Dear colleague,

For a metal contact facing a vacuum gap on a chip, the thermal electric-field noise in the gap follows from the imaginary part of a Green function. A loop with two field values and one magnetic flux shows this exactly. I first state the general theorem, then solve the loop and compare.

**The general statement**

Fields vary as $e^{-i\omega t}$, with $\mathbf E(t)=\int_0^\infty d\omega\,\mathbf E(\omega)e^{-i\omega t}+\text{h.c.}$ The medium is non-magnetic, with a local scalar permittivity $\varepsilon(\mathbf r,\omega)$ that is causal and tends to 1 at high frequency. The Green tensor obeys

$$\nabla\times\nabla\times\mathsf G-\frac{\omega^2}{c^2}\,\varepsilon\,\mathsf G=\mathsf 1\,\delta(\mathbf r-\mathbf r').$$

The noise current and the field it drives are

$$\mathbf j_N=\omega\sqrt{\frac{\hbar\varepsilon_0\,\mathrm{Im}\,\varepsilon}{\pi}}\;\mathbf f,\qquad \mathbf E(\mathbf r,\omega)=i\mu_0\omega\int d^3s\,\mathsf G(\mathbf r,\mathbf s,\omega)\cdot\mathbf j_N(\mathbf s,\omega),$$

where $[f_k(\mathbf r,\omega),f_l^\dagger(\mathbf r',\omega')]=\delta_{kl}\,\delta(\mathbf r-\mathbf r')\,\delta(\omega-\omega')$. If no energy leaves through the outer boundary,

$$\frac{\omega^2}{c^2}\int d^3s\,\mathrm{Im}\,\varepsilon(\mathbf s)\,\mathsf G(\mathbf r,\mathbf s)\cdot\mathsf G^\dagger(\mathbf r',\mathbf s)=\mathrm{Im}\,\mathsf G(\mathbf r,\mathbf r'),$$

with $\dagger$ acting on the tensor indices. In thermal equilibrium, with $n=1/(e^{\hbar\omega/k_BT}-1)$, this gives

$$\langle E_k(\mathbf r,\omega)E_l^\dagger(\mathbf r',\omega')\rangle=\frac{\hbar\mu_0\omega^2}{\pi}\,\mathrm{Im}\,G_{kl}(\mathbf r,\mathbf r',\omega)\,[n(\omega)+1]\,\delta(\omega-\omega').$$

The equal-time commutator keeps its vacuum form:

$$[E_k(\mathbf r),B_l(\mathbf r')]=-\frac{i\hbar}{\varepsilon_0}\,\epsilon_{klm}\,\partial_m\delta(\mathbf r-\mathbf r').$$

**The smallest loop**

Put a metal film of thickness $t$ in series with a vacuum gap of width $d$. Both have cross-section $A$, and a lossless lead of inductance $L$ closes the loop. The fields $E_1$ (film) and $E_2$ (gap) are uniform and point along the loop; the field in the lead is zero. The film has a constant conductivity $\sigma$, so

$$\varepsilon_1\equiv\varepsilon=1+i\varepsilon'',\qquad \varepsilon''=\frac{\sigma}{\varepsilon_0\omega},\qquad \varepsilon_2=1.$$

With $\ell=(t,d)$ and flux $\Phi=LI$, the laws of Faraday and Ampère read

$$tE_1+dE_2=i\omega\Phi,\qquad \frac{I}{A}=j_i-i\omega\varepsilon_0\varepsilon_iE_i .$$

Eliminate $I$ and multiply row $i$ by the volume $V_i=A\ell_i$. The result is

$$E_i=i\mu_0\omega\sum_jG_{ij}V_jj_j,\qquad G=N^{-1},\qquad N_{ij}=\frac{\mu_0}{L}\ell_i\ell_j-\frac{\omega^2}{c^2}V_i\varepsilon_i\delta_{ij}.$$

This is the general field equation with $\int d^3s\to\sum_jV_j$ and $\delta(\mathbf r-\mathbf r')\to\delta_{ij}/V_i$. The noise current therefore becomes

$$j_i=\omega\sqrt{\frac{\hbar\varepsilon_0\,\mathrm{Im}\,\varepsilon_i}{\pi V_i}}\;f_i,\qquad [f_i(\omega),f_j^\dagger(\omega')]=\delta_{ij}\,\delta(\omega-\omega').$$

**The identity and the noise**

From $G-G^\dagger=G(N^\dagger-N)G^\dagger$ and the symmetry of $G$,

$$\mathrm{Im}\,G_{ik}=\frac{\omega^2}{c^2}\sum_jV_j\,\mathrm{Im}\,\varepsilon_j\,G_{ij}G_{kj}^*.$$

The film is the sole term in the sum, because $\mathrm{Im}\,\varepsilon_2=0$. Inserting the noise current gives

$$\langle E_i(\omega)E_k^\dagger(\omega')\rangle=\frac{\hbar\mu_0\omega^2}{\pi}\,\mathrm{Im}\,G_{ik}\,(n+1)\,\delta(\omega-\omega'),$$

which is the general theorem with layer labels in place of positions. Inverting the two-by-two matrix gives, for the gap,

$$\mathrm{Im}\,G_{22}=\frac{c^2}{\omega^2}\,\frac{t\,\varepsilon''}{A d^2\,\left|\varepsilon(1-\lambda)+t/d\right|^2},\qquad \lambda=\omega^2LC,\quad C=\frac{\varepsilon_0A}{d}.$$

So the lossless gap carries noise that originates in the film.

Define the one-sided density $S_E$ by $\langle E_2^2\rangle=\int_0^\infty S_E\,df$. Adding the $n+1$ and $n$ parts and using $d\omega=2\pi\,df$,

$$S_E=2\hbar\mu_0\omega^2\,\mathrm{Im}\,G_{22}\,\coth\frac{\hbar\omega}{2k_BT}.$$

The circuit route gives the same factor. Take the impedances

$$Z_1=\frac{t}{A(\sigma-i\omega\varepsilon_0)},\qquad Z_2=\frac{id}{\omega\varepsilon_0A},\qquad Z_L=-i\omega L.$$

A noise voltage in series with $Z_1$ then drives the gap field, and

$$\mu_0\omega\,\mathrm{Im}\,G_{22}=\frac{\mathrm{Re}\,Z_1\,|Z_2|^2}{d^2\,|Z_1+Z_2+Z_L|^2}.$$

For $k_BT\gg\hbar\omega$, the prefactor $4k_BT$ turns this into Nyquist's theorem for the film.

**Numbers at 1 MHz**

Take a model metal contact at 300 K with an assumed conductivity of 10⁷ S/m and an assumed lead inductance of 10⁻⁹ H. The film is 500 nm thick, the gap is 0.05 mm wide and the cross-section is a square of side 0.2 mm. At 1 MHz the formulas give:

| Quantity | Value |
|---|---|
| $\varepsilon''$ of the film | 1.80 × 10¹¹ |
| $\lambda=\omega^2LC$ | 2.80 × 10⁻¹⁰ |
| $\mathrm{Im}\,G_{22}$ | 63.3 m⁻¹ |
| $S_E$ in the gap | 8.28 × 10⁻¹⁸ V² m⁻² Hz⁻¹ |

For $\lambda\ll1$, $\varepsilon''\gg1+t/d$ and $\hbar\omega\ll k_BT$, the density reduces to

$$S_E\simeq\frac{4k_BT}{d^2}\,\frac{t}{\sigma A},$$

which gives 8.28 × 10⁻¹⁸ V² m⁻² Hz⁻¹ here. In this regime a better conductor makes a quieter gap.

More absorption does not mean more noise throughout. At fixed frequency and $\lambda<1$, the closed form rises with $\sigma$ up to

$$\sigma_{\max}=\varepsilon_0\omega\left[1+\frac{t}{d(1-\lambda)}\right]$$

and falls beyond it. For this loop $\sigma_{\max}$ is 5.62 × 10⁻⁵ S/m, below the assumed conductivity of the film.

The rise and fall of the closed form with $\sigma$ is plotted as the gap noise $S_E$ at 1 MHz and 300 K, with the inductance and dimensions of the loop held at the values above. The full density peaks at $\sigma_{\max}$ and then joins the good-conductor limit $4k_BTt/(\sigma Ad^2)$. Below the peak that limit keeps growing as $\sigma$ decreases, while the actual noise dies away with the absorption.

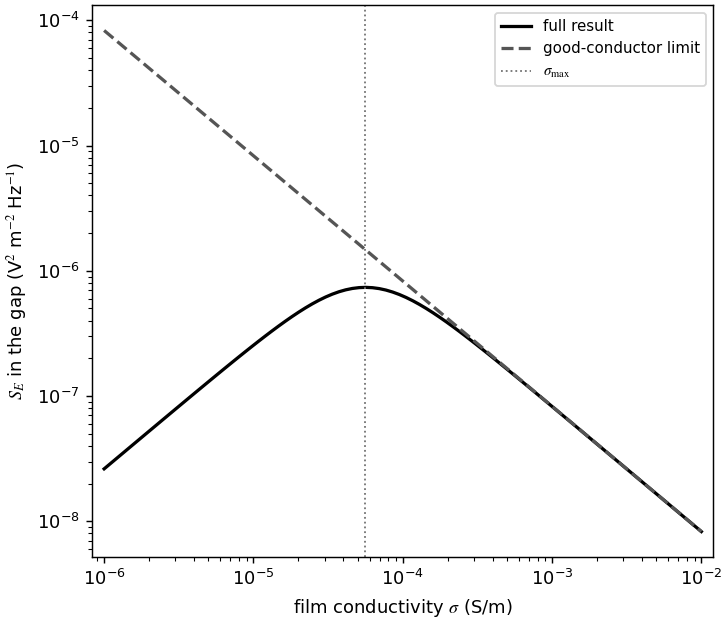

**The commutator**

Faraday's law gives $\Phi(\omega)=\sum_j\ell_jE_j(\omega)/(i\omega)$. Both frequency parts of the fields contribute equally, so

$$[E_i,\Phi]=\frac{2i\hbar\mu_0}{\pi}\int_0^\infty d\omega\,\omega\,\mathrm{Im}\,g_i,\qquad g_i=\sum_jG_{ij}\ell_j.$$

With $\Omega^2=1/(LC)$, solving $Ng=\ell$ yields

$$g_2=\frac{c^2}{A}\,\frac{1}{\Omega^2\left(1+\dfrac{t}{d\,\varepsilon}\right)-\omega^2},\qquad g_1=\frac{g_2}{\varepsilon}.$$

Set $s=-i\omega$ and $\gamma=\sigma/\varepsilon_0$. The poles of both functions are the roots of

$$s^3+\gamma s^2+\Omega^2\left(1+\frac td\right)s+\Omega^2\gamma=0.$$

All coefficients are positive and $\gamma\,\Omega^2(1+t/d)>\Omega^2\gamma$. By the Routh–Hurwitz criterion every root has $\mathrm{Re}\,s<0$, hence $\mathrm{Im}\,\omega<0$. The contour can therefore be closed in the upper half-plane, where $\omega g_i\to-c^2/(A\omega)$. Since $g_i(-\omega)=g_i^*(\omega)$ on the real axis,

$$\int_0^\infty d\omega\,\omega\,\mathrm{Im}\,g_i=\frac{\pi c^2}{2A},\qquad [E_1,\Phi]=[E_2,\Phi]=\frac{i\hbar}{\varepsilon_0A}.$$

Conductivity, thicknesses, inductance and temperature have all dropped out. As a numerical check, take a second loop with assumed ratios $t/d=$ 0.5 and $\gamma/\Omega=$ 0.5. Direct integration gives the commutator in units of $i\hbar/(\varepsilon_0A)$ as 1.00000 for the film and 1.00000 for the gap.

To compare with the general commutator, integrate $\mathbf B$ over a surface spanning the loop. Stokes' theorem gives

$$[E_k(\mathbf r),\Phi]=\frac{i\hbar}{\varepsilon_0}\oint ds_k\,\delta(\mathbf r-\mathbf s).$$

Averaging the component along the loop over layer $i$ gives $(i\hbar/\varepsilon_0)\,\ell_i/(A\ell_i)=i\hbar/(\varepsilon_0A)$, the value found from the noise currents. The film's absorption thus supplies both the noise in the gap and the fluctuations that preserve the vacuum commutator.